Dear colleague,

To first order, and with the density and hence the rest of the Kohn–Sham potential held fixed, nonlocal correlation shifts a band edge by the expectation value of the potential $v_{\rm nl}=\delta E_{\rm nl}/\delta n$. I derive this potential below for a van der Waals density functional, extract its long-range tail, and evaluate the band-edge shifts for a model of bilayer h-BN.

## Premises

I use Hartree atomic units. The potential is the potential energy of an electron, so a negative value lowers a level. The electron density $n(\mathbf r)$ is spin-unpolarized, smooth, and positive inside the region of integration. I write $g=|\nabla n|$ and $\mathbf e=\nabla n/g$. A prime marks a quantity taken at $\mathbf r'$, and $R=|\mathbf r-\mathbf r'|$. The subscripts $n$, $g$ and $q$ denote partial derivatives.

**1.** The nonlocal correlation energy is

$$E_{\rm nl}=\frac12\iint n(\mathbf r)\,\phi(q,q',R)\,n(\mathbf r')\,d\mathbf r\,d\mathbf r' ,\tag{1}$$

where $q$, short for $q_0$, is a local wave number that sets the response of the electrons at $\mathbf r$.

**2.** The kernel is real, twice differentiable in its wave numbers, and symmetric: $\phi(q,q',R)=\phi(q',q,R)$. The integrals converge well enough to be differentiated under the integral sign.

**3.** The wave number $q(n,g)$ is a positive, smooth function of $n$ and $g^2$. Then $q_g/g$ is finite, and $q_g\mathbf e=(q_g/g)\nabla n$ is well defined even where the gradient vanishes.

**4.** Surface terms vanish, either because the system is periodic or because their integrand goes to zero at the boundary.

The potential is defined by $\delta E_{\rm nl}=\int v_{\rm nl}\,\delta n\,d\mathbf r$. I let $\delta n$ change the electron number, so this definition leaves no free additive constant.

Where an explicit wave number is needed, I take the model form

$$q=k_F(1+\lambda s^2),\qquad k_F=(3\pi^2n)^{1/3},\qquad s=\frac{g}{2k_Fn},\tag{2}$$

with an assumed coefficient $\lambda$ = 0.1. Its first term scales as $n^{1/3}$ and its second as $g^2n^{-7/3}$, so

$$n\,q_n=\frac{k_F}{3}\,(1-7\lambda s^2),\qquad n\,q_g\,\mathbf e=\frac{\lambda\,\nabla n}{2k_Fn}.\tag{3}$$

## Separating the kernel

The kernel depends on the two points through $q$ and $q'$ as well as through $R$, so (1) is not a convolution. To turn it into a sum of convolutions, choose mesh values $\kappa_a$ spanning the range of $q$, and twice differentiable interpolating functions $p_a(q)$ with $p_a(\kappa_b)=\delta_{ab}$. Replace the kernel by its interpolant,

$$\phi(q,q',R)\to\sum_{a,b}p_a(q)\,p_b(q')\,\phi_{ab}(R),\qquad \phi_{ab}(R)=\phi(\kappa_a,\kappa_b,R).\tag{4}$$

Premise 2 gives $\phi_{ab}=\phi_{ba}$. With the local quantities

$$\theta_a(n,g)=n\,p_a\big(q(n,g)\big),$$

the energy becomes

$$E_{\rm nl}=\frac12\sum_{a,b}\iint\theta_a(\mathbf r)\,\phi_{ab}(R)\,\theta_b(\mathbf r')\,d\mathbf r\,d\mathbf r' .\tag{5}$$

The functions $\phi_{ab}$ are fixed, and all dependence on the density now sits in the $\theta_a$.

## Varying the energy

**First step: the two ends of the kernel.** Let $n\to n+\delta n$. To first order, (5) changes by

$$\delta E_{\rm nl}=\frac12\sum_{a,b}\iint\big[\delta\theta_a\,\phi_{ab}\,\theta_b'+\theta_a\,\phi_{ab}\,\delta\theta_b'\big]\,d\mathbf r\,d\mathbf r' .$$

In the second term, exchange $\mathbf r$ with $\mathbf r'$ and $a$ with $b$. The distance $R$ is unchanged and $\phi_{ba}=\phi_{ab}$, so the second term equals the first and cancels the factor $1/2$:

$$\delta E_{\rm nl}=\sum_a\int u_a\,\delta\theta_a\,d\mathbf r,\qquad u_a(\mathbf r)=\sum_b\int\phi_{ab}(|\mathbf r-\mathbf r'|)\,\theta_b(\mathbf r')\,d\mathbf r' .\tag{6}$$

**Second step: the chain rule.** Varying $g^2=\nabla n\cdot\nabla n$ gives $2g\,\delta g=2\nabla n\cdot\nabla\delta n$, that is, $\delta g=\mathbf e\cdot\nabla\delta n$. Hence

$$\delta\theta_a=\frac{\partial\theta_a}{\partial n}\,\delta n+\frac{\partial\theta_a}{\partial g}\,\mathbf e\cdot\nabla\delta n ,$$

where the definition of $\theta_a$ gives

$$\frac{\partial\theta_a}{\partial n}=p_a+n\,q_n\frac{dp_a}{dq},\qquad \frac{\partial\theta_a}{\partial g}=n\,q_g\frac{dp_a}{dq}.\tag{7}$$

**Third step: integration by parts.** To read off the potential, we must remove the gradient from $\delta n$. Define the vector field

$$\mathbf J=\sum_a u_a\,\frac{\partial\theta_a}{\partial g}\,\mathbf e ,$$

which is regular at $g=0$ by (7) and premise 3. The divergence theorem gives

$$\int\mathbf J\cdot\nabla\delta n\,d\mathbf r=\oint\delta n\,\mathbf J\cdot d\mathbf A-\int\delta n\,\nabla\cdot\mathbf J\,d\mathbf r ,$$

and premise 4 removes the surface integral. Every remaining term in $\delta E_{\rm nl}$ multiplies $\delta n$, which is arbitrary. Its coefficient is the potential:

$$\boxed{\,v_{\rm nl}(\mathbf r)=\sum_a\left[u_a\frac{\partial\theta_a}{\partial n}-\nabla\cdot\left(u_a\,\frac{\partial\theta_a}{\partial|\nabla n|}\,\frac{\nabla n}{|\nabla n|}\right)\right]}\tag{8}$$

This is the derivative of the interpolated energy (5) for any mesh, coarse or fine. The distant density enters through the convolutions $u_a$, and the other factors are local.

## The same potential without a mesh

Define the potential felt by a probe of wave number $\kappa$,

$$U(\mathbf r,\kappa)=\int\phi(\kappa,q',R)\,n(\mathbf r')\,d\mathbf r' .\tag{9}$$

Let $U$ and $U_q$ stand for this function and its derivative with respect to $\kappa$, both taken at $\kappa=q(\mathbf r)$. For the kernel (4), they are $U=\sum_a p_au_a$ and $U_q=\sum_a(dp_a/dq)\,u_a$. Inserting (7) into (8) then gives

$$v_{\rm nl}=U+n\,q_n\,U_q-\nabla\cdot\big(n\,q_g\,U_q\,\mathbf e\big).\tag{10}$$

Equation (10) also holds for the kernel before interpolation. Indeed, varying (1) and using the symmetry as in the first step gives

$$\delta E_{\rm nl}=\int\big(U\,\delta n+n\,U_q\,\delta q\big)\,d\mathbf r,\qquad \delta q=q_n\,\delta n+q_g\,\mathbf e\cdot\nabla\delta n ,$$

and the third step, with $\mathbf J=n\,q_gU_q\,\mathbf e$, returns (10).

You can read the three terms as follows. The first is the interaction of the added density at fixed $q$. The second arises because the added density changes $q$ for the electrons already there. The third arises because it also changes their density gradient, and thereby $q$ again. The divergence acts on all position dependence, including that of $q(\mathbf r)$ inside $U_q$.

## The tail

The long-range form of the kernel needs one further premise. At large separation, two volume elements interact as isotropic oscillators. The polarizability per volume at imaginary frequency $i\xi$ is $n/(\omega^2+\xi^2)$, with $\omega=q^2/(2\gamma)$, and I adopt the convention $\gamma=4\pi/9$.

The factor $1/2$ in (1) counts each pair once, so the pair energy is $n\,n'\phi\,d\mathbf r\,d\mathbf r'$. Equating it to the nonretarded, second-order dipole dispersion energy given by the Casimir–Polder integral yields

$$\phi\to-\frac{3}{\pi R^6}\int_0^\infty\frac{d\xi}{(\omega^2+\xi^2)(\omega'^2+\xi^2)}=-\frac{3}{2\,\omega\omega'(\omega+\omega')\,R^6}.$$

Here partial fractions give the integral as $(\pi/2\omega-\pi/2\omega')/(\omega'^2-\omega^2)$, and the case $\omega=\omega'$ follows by continuity. Substituting for the frequencies brings in a factor $(2\gamma)^3$:

$$\phi\to-\frac{C\,w(q,q')}{R^6},\qquad w=\frac{1}{q^2q'^2(q^2+q'^2)},\qquad C=12\gamma^3 .\tag{11}$$

Logarithmic differentiation gives

$$w_q=-\frac{2w}{q}\left(1+\frac{q^2}{q^2+q'^2}\right).\tag{12}$$

Now let B be a bounded fragment that does not overlap the density around $\mathbf r$, and let it lie far enough away that we may use (11) for all its points. Equations (9) and (10) are additive over source regions, so B has its own contribution $v^{B}$. If $R_B$ is the distance from $\mathbf r$ to a fixed point in B, then $R^{-6}=R_B^{-6}+O(R_B^{-7})$ throughout the fragment, and

$$U^{B}=-\frac{C\,W(q)}{R_B^6}+O(R_B^{-7}),\qquad W(q)=\int_B n'\,w(q,q')\,d\mathbf r' .$$

Insert this in (10). Where the divergence acts on $R_B^{-6}$, it produces a term of order $R_B^{-7}$, which joins the remainder. As B recedes with both densities fixed, we therefore have

$$v^{B}=-\frac{C\,S(\mathbf r)}{R_B^6}+O(R_B^{-7}),\qquad S=W+n\,q_n\,W_q-\nabla\cdot\big(n\,q_g\,W_q\,\mathbf e\big).\tag{13}$$

The potential thus has a $-1/R_B^6$ tail, weighted by the local $q$ and its derivatives. All three terms of $S$ enter at the same power of the distance, so moving the fragment away does not suppress the derivative terms relative to the first.

The weight can have either sign. Suppose that the density is constant near $\mathbf r$, and use (2). Then $q=k_F$, $nq_n=q/3$, and the divergence term vanishes. With (12),

$$S=\int_B n'\left(w+\frac q3\,w_q\right)d\mathbf r'=\int_B n'\,w\,\frac{q'^2-q^2}{3(q^2+q'^2)}\,d\mathbf r' .\tag{14}$$

Parts of B with $q'>q$ lower the potential at $\mathbf r$, and parts with $q'<q$ raise it, although every pair energy in (11) is negative. Adding electrons supplies more oscillators, but it also raises $\omega$ and so makes each less polarizable. For $q>q'$ the second effect wins.

The plot below shows the weight (14) and its density term $n\,q_n\,W_q$, both divided by the fixed-$q$ weight $W$, against $q'/q$ for a fragment with a single wave number $q'$ and a constant density near $\mathbf r$. The density term always opposes the fixed-$q$ term and cancels it exactly at $q'=q$. As a result, $S/W$ runs from $-1/3$ for $q'\ll q$, where the tail is repulsive, to $1/3$ for $q'\gg q$, where it is attractive.

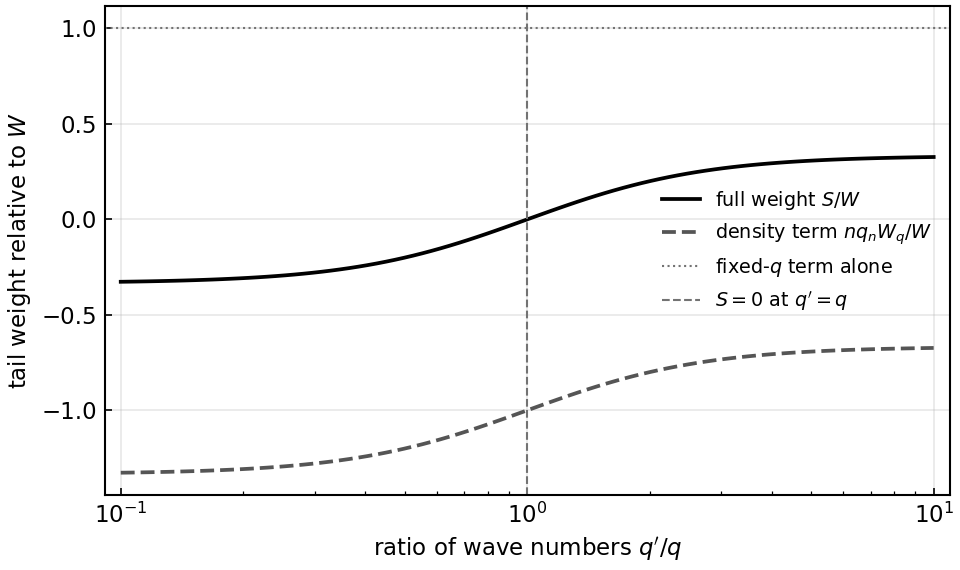

## Band edges of a model h-BN bilayer

I represent the bilayer by two identical slabs, uniform in the plane, whose centres are an assumed distance $D$ = 3.3 Å apart. All parameters and profiles here are assumed, so the results belong to the model and are not properties of real h-BN. With $z$ measured from its own centre, each slab has the density

$$n(z)=n_0\,(1-z^2/h^2)^4,\qquad |z|<h,$$

and none outside. I assume a half-width $h$ = 1.6 Å and fix $n_0$ by an assumed 1.5 electrons per Å². Since $2h<D$, the slabs do not overlap. I hold their densities fixed, so the intralayer part of $v_{\rm nl}$ is that of an isolated layer, and the change on stacking is the interlayer part.

For the kernel I take

$$\phi=-\frac{C\,w(q,q')}{(R^2+\ell^2)^3},$$

with an assumed softening length $\ell$ = 2 Å. It is symmetric and has the tail (11). For two planes a distance $\zeta$ apart, integration over the in-plane separation $r_\parallel$ gives $w\,K(\zeta)$, where

$$K(\zeta)=-C\int_0^\infty\frac{2\pi r_\parallel\,dr_\parallel}{(r_\parallel^2+\zeta^2+\ell^2)^3}=-\frac{\pi C}{2(\zeta^2+\ell^2)^2}.$$

Summed over a plane, the $R^{-6}$ tail has become a $\zeta^{-4}$ tail. In the lower slab, (9) and (10), together with (3), now read

$$U(z,\kappa)=\int_{-h}^{h}n(z')\,w(\kappa,q')\,K(D+z'-z)\,dz' ,$$

$$v(z)=U+\frac{k_F}{3}(1-7\lambda s^2)\,U_q-\frac{d}{dz}\left(\frac{\lambda}{2k_Fn}\,\frac{dn}{dz}\,U_q\right).\tag{15}$$

Premise 4 is satisfied. At a small distance $t$ inside a slab face, $n\propto t^4$, $k_F\propto t^{4/3}$ and $q\propto t^{-10/3}$. Since $U_q\propto q^{-5}$ there, the bracket in (15) vanishes as $t^{43/3}$.

For the band-edge states I assume orbitals confined to one slab, with a node in its central plane. Their probability densities, integrated over the plane, are

$$\rho_m(z)\propto z^2(1-z^2/h^2)^m,\qquad \int\rho_m\,dz=1 .$$

I assume $m$ = 6 for the valence edge and $m$ = 4 for a more extended conduction edge. Because $v$ depends on $z$ alone, first-order perturbation theory gives the Kohn–Sham eigenvalue shift

$$\Delta\varepsilon_m=\int_{-h}^{h}\rho_m(z)\,v(z)\,dz .\tag{16}$$

Mirror symmetry makes the shifts equal in the two layers, and $v$ does not couple orbitals on different slabs, since they do not overlap. Numerical integration gives the following contributions, with the gap change defined as the conduction shift minus the valence shift.

| Term of (15) | Valence edge (meV) | Conduction edge (meV) | Gap change (meV) |
|---|---|---|---|
| First: fixed $q$ | -18.12 | -20.90 | -2.78 |
| Second: density dependence of $q$ | 6.13 | -0.03 | -6.16 |
| Third: gradient dependence of $q$ | 8.40 | 8.79 | 0.40 |
| Total | -3.59 | -12.14 | -8.55 |

You can check the totals without using the potential at all. The interlayer energy per area is $\int nU\,dz$. Replace $n$ by $n+\eta\rho_m$ in the lower slab and recompute $q$ from (2). By the definition of the potential, the derivative of this energy at $\eta=0$ must equal (16). Differentiating it under the integral sign, with no integration by parts, gives -3.59 meV for the valence edge and -12.14 meV for the conduction edge, in agreement with the table.

The derivative terms reverse the sign of the potential at the centre of a slab: there $U$ is −6.91 meV, whereas the full $v$ is positive, 0.727 meV. They also reduce the valence shift to less than a third of its fixed-$q$ value. Both edges of the model move down, the conduction edge further, so the Kohn–Sham gap narrows by 8.55 meV, of which the fixed-$q$ term supplies less than half.